# Kink concentration from competing phosphorus pair mechanisms

A phosphorus donor that moves both with interstitials and with vacancies has two terms in its diffusivity. An interstitial supersaturation $s$ multiplies the first and divides the second. The electron concentration at which the terms are equal is

$$
n_k=n_i\,s\sqrt{\frac{D_1}{D_2}} .
$$

Two derivations follow, one from the fluxes in a doping gradient and one from the random walk of a single atom in a uniform crystal.

## Premises and conventions

The system is a model of phosphorus-doped silicon. Substitutional phosphorus is the ionized donor P⁺, with concentration $C$, and is immobile until it pairs with a point defect. Two mobile pairs are kept: (PI)⁺, formed with a neutral interstitial, and (PV)⁻, formed with a doubly negative vacancy.

Electrons obey Boltzmann statistics, with $np=n_i^2$. The reduced potential is $\psi=q\varphi/k_BT=\ln(n/n_i)$, where $q>0$ is the elementary charge and $\varphi$ the electrostatic potential, set to zero where $n=n_i$.

An asterisk marks defect equilibrium at the same temperature and the same $n$. Defects are dilute, so the equilibrium concentrations of the neutral defects I⁰ and V⁰ do not depend on $n$. The supersaturation is

$$
s=\frac{C_{I^0}}{C_{I^0}^*}.
$$

Electron exchange between the charge states of a defect is in equilibrium. Each charged concentration is then the neutral one times a function of $n$ and $T$. At given $n$, the ratio of total to equilibrium concentration therefore equals the ratio for the neutral defect.

## First derivation: pair fluxes in a doping gradient

**Local recombination.** The reaction I⁰ + V⁰ ⇌ lattice is in local equilibrium, so the chemical potentials of the two defects, measured from their equilibrium values, add to zero:

$$
k_BT\ln\frac{C_{I^0}}{C_{I^0}^*}+k_BT\ln\frac{C_{V^0}}{C_{V^0}^*}=0
\quad\Longrightarrow\quad
\frac{C_{V^0}}{C_{V^0}^*}=\frac1s .
$$

**Pair concentrations.** The pairing reactions are

$$
\mathrm{P^++I^0\rightleftharpoons(PI)^+},\qquad
\mathrm{P^++V^0+2e^-\rightleftharpoons(PV)^-}.
$$

With mass-action constants $K_I$ and $K_V$,

$$
C_{PI}=K_I\,C\,C_{I^0}=a\,C\,s,\qquad
C_{PV}=K_V\,C\,C_{V^0}\,n^2=b\,C\left(\frac{n}{n_i}\right)^2\frac1s ,
$$

where $a=K_IC_{I^0}^*$ and $b=K_VC_{V^0}^*n_i^2$ are dimensionless and independent of $n$ and $s$.

**Fluxes.** A species of charge $zq$ and diffusivity $d$ obeys, with the Einstein relation,

$$
J_z=-d\left(\frac{\partial C_z}{\partial x}+z\,C_z\frac{\partial\psi}{\partial x}\right).
$$

For (PI)⁺, $z=+1$, and the product rule gives

$$
J_I=-d_I\,a\,s\left(\frac{\partial C}{\partial x}+C\frac{\partial\psi}{\partial x}+C\frac{\partial\ln s}{\partial x}\right).
$$

For (PV)⁻, $z=-1$. Differentiating $(n/n_i)^2=e^{2\psi}$ contributes $+2C\,\partial\psi/\partial x$, and drift contributes $-C\,\partial\psi/\partial x$. The sum is

$$
J_V=-d_V\,b\left(\frac{n}{n_i}\right)^2\frac1s\left(\frac{\partial C}{\partial x}+C\frac{\partial\psi}{\partial x}-C\frac{\partial\ln s}{\partial x}\right).
$$

Now let $s$ be uniform over the region considered. The last terms vanish, and both fluxes have the same driving force although the pairs have opposite charges. With $D_1=a\,d_I$ and $D_2=b\,d_V$,

$$
J=J_I+J_V=-D\left(\frac{\partial C}{\partial x}+C\frac{\partial\psi}{\partial x}\right),\qquad
D=D_1s+\frac{D_2}{s}\left(\frac{n}{n_i}\right)^2 .
$$

**Crossing.** Where the driving force is nonzero, it cancels from the ratio:

$$
\frac{J_V}{J_I}=\frac{D_2}{D_1s^2}\left(\frac{n}{n_i}\right)^2=\left(\frac{n}{n_k}\right)^2,\qquad
n_k=n_i\,s\sqrt{\frac{D_1}{D_2}} .
$$

The ratio is 1 at $n=n_k$. Vacancy pairs carry the larger flux above $n_k$, and interstitial pairs carry the larger flux below it.

## Second derivation: random walk of one phosphorus atom

Take a crystal with uniform $n$ and $s$. There is no field and no net phosphorus flux, and transport is read from the mean square displacement of one atom.

**Defect supply.** Neutral interstitials and vacancies are generated together at a rate $g$ per volume and annihilate at the rate $k_rC_{I^0}C_{V^0}$. In equilibrium $g=k_rC_{I^0}^*C_{V^0}^*$. When generation and annihilation balance at the same $g$ away from equilibrium,

$$
C_{I^0}C_{V^0}=C_{I^0}^*C_{V^0}^*,
$$

so the vacancy ratio is $1/s$. Adding two electrons to V⁰ multiplies its concentration by a factor proportional to $n^2$. The concentration of V²⁻ is therefore proportional to $(n/n_i)^2/s$.

**States of the atom.** The atom is substitutional (state 0), in an interstitial pair (state I) or in a vacancy pair (state V). Its transition rates are

| Transition | Rate |
|---|---|
| 0 → I, capture of I⁰ | $\nu_Is$ |
| I → 0, dissociation | $r_I$ |
| 0 → V, capture of V²⁻ | $\nu_V(n/n_i)^2/s$ |
| V → 0, dissociation | $r_V$ |

Here $\nu_I$ and $\nu_V$ are the capture rates at $s=1$ and $n=n_i$. Each pair state exchanges with state 0 alone, so the stationary probabilities $\pi_0,\pi_I,\pi_V$ satisfy

$$
\pi_I=\pi_0\frac{\nu_I}{r_I}s,\qquad
\pi_V=\pi_0\frac{\nu_V}{r_V}\left(\frac{n}{n_i}\right)^2\frac1s .
$$

**Displacement.** For a given history of states, the variance of the displacement along $x$ grows at the rate $2d_I$ in state I, $2d_V$ in state V and zero in state 0. Averaging over stationary histories gives

$$
\langle x^2\rangle=2t\,(\pi_Id_I+\pi_Vd_V).
$$

Detailed balance identifies $\nu_I/r_I=a$ and $\nu_V/r_V=b$, the pair-to-isolated ratios at $s=1$ and $n=n_i$. Hence

$$
\frac{\langle x^2\rangle}{2t}=\pi_0\left[D_1s+\frac{D_2}{s}\left(\frac{n}{n_i}\right)^2\right],\qquad
\frac1{\pi_0}=1+a\,s+\frac bs\left(\frac{n}{n_i}\right)^2 .
$$

When the atom spends a small fraction of its time in pairs, $\pi_0\to1$ and the bracket is the diffusivity $D$ of the first derivation.

**Crossing.** The two mechanisms contribute equally to $\langle x^2\rangle$ when $\pi_Id_I=\pi_Vd_V$. The factor $\pi_0$ cancels, leaving

$$
D_1s=\frac{D_2}{s}\left(\frac{n_k}{n_i}\right)^2
\quad\Longrightarrow\quad
n_k=n_i\,s\sqrt{\frac{D_1}{D_2}} .
$$

## What each route assumes

Both routes use the two stated pairs, Boltzmann electrons, equilibrated defect charge states and local balance of recombination.

**The flux route** also assumes local equilibrium of the pairing reactions, the Einstein relation for each pair and uniform $s$. It allows gradients of $C$ and $n$. If $s$ varies, the terms $\pm C\,\partial\ln s/\partial x$ give the two fluxes different driving forces. Equality of the coefficients at $n_k$ then no longer implies equality of the fluxes.

**The random-walk route** assumes uniform $n$ and $s$, captures independent of the atom's earlier captures, and motion in the pair states alone. It needs no Einstein relation, because no field acts. Small pair occupation is needed to replace $\pi_0$ by 1 in the diffusivity, but not to locate the crossing.

## Why the crossing is a kink

Let $f_V$ be the vacancy share of $D$:

$$
f_V=\frac{(n/n_k)^2}{1+(n/n_k)^2}.
$$

At fixed $s$,

$$
\frac{\partial\ln D}{\partial\ln n}=2f_V,\qquad
\frac{\partial^2\ln D}{\partial(\ln n)^2}=4f_V(1-f_V).
$$

The logarithmic slope rises from 0 far below $n_k$ to 2 far above it. Its rate of change is greatest at $f_V=1/2$, which is $n=n_k$. The kink is thus the point of strongest bending in $\ln D$ against $\ln n$, where the two straight asymptotes meet. It separates vacancy-dominated transport, here called plateau transport, from interstitial-dominated transport, here called tail transport. The diffusivity itself is smooth there.

The response to the supersaturation changes sign at the same point:

$$
\frac{\partial D}{\partial\ln s}=D_1s-\frac{D_2}{s}\left(\frac{n}{n_i}\right)^2 .
$$

At fixed $n$, a small rise in $s$ speeds up diffusion below $n_k$ and slows it above.

To express the kink as a donor concentration, let pairs and charged defects be too dilute to affect neutrality. Then $C=n-p$, and

$$
C_k=n_k-\frac{n_i^2}{n_k},\qquad
\frac{d\ln C_k}{d\ln s}=\frac{n_k^2+n_i^2}{n_k^2-n_i^2}.
$$

A kink at positive donor concentration requires $n_k>n_i$, or $s\sqrt{D_1/D_2}>1$. Under this condition $C_k$ responds to $s$ more than proportionally, whereas $n_k$ is proportional to $s$.

## Model values at 1100 °C

The assumed parameters are $n_i$ = 10¹⁹ cm⁻³, $D_1$ = 1.5 × 10⁻¹³ cm²/s, $D_2$ = 5 × 10⁻¹⁵ cm²/s and $s$ = 1.2. The results belong to this model. The supersaturation corresponds to an interstitial chemical potential $k_BT\ln s$ = 21.6 meV above equilibrium.

The crossing lies at $n_k$ = 6.57 × 10¹⁹ cm⁻³, and the donor concentration there is $C_k$ = 6.42 × 10¹⁹ cm⁻³. At defect equilibrium, $s=1$, the crossing would lie at 5.48 × 10¹⁹ cm⁻³. The logarithmic response of $C_k$ to $s$ is 1.047.

The table gives the two terms of $D$ on either side of the crossing, with concentrations in cm⁻³ and diffusivities in cm²/s.

| $n/n_k$ | $C$ | Interstitial term | Vacancy term | $D$ |
|---|---|---|---|---|
| 1/2 | 2.98 × 10¹⁹ | 1.80 × 10⁻¹³ | 4.50 × 10⁻¹⁴ | 2.25 × 10⁻¹³ |
| 1 | 6.42 × 10¹⁹ | 1.80 × 10⁻¹³ | 1.80 × 10⁻¹³ | 3.60 × 10⁻¹³ |
| 2 | 1.31 × 10²⁰ | 1.80 × 10⁻¹³ | 7.20 × 10⁻¹³ | 9.00 × 10⁻¹³ |

The vacancy share is 1/5, 1/2 and 4/5 in the three rows. A factor of 4 in electron concentration thus carries the model from mainly interstitial to mainly vacancy transport.

The diffusivity $D$ follows the flat interstitial term at low electron concentration and the rising vacancy term at high, and it bends smoothly from one to the other around $n_k$, where the two terms cross. Plotted are $D$ and its two terms against $n$ on logarithmic axes, with $s$ = 1.2 and with $n_i$, $D_1$ and $D_2$ fixed at the values assumed for 1100 °C.

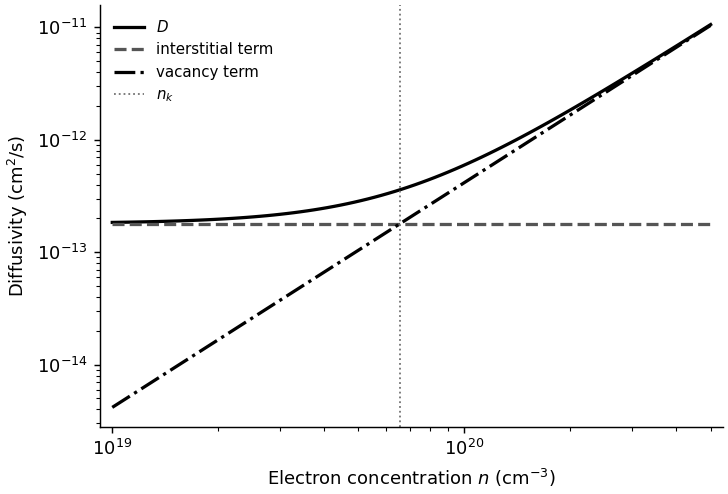

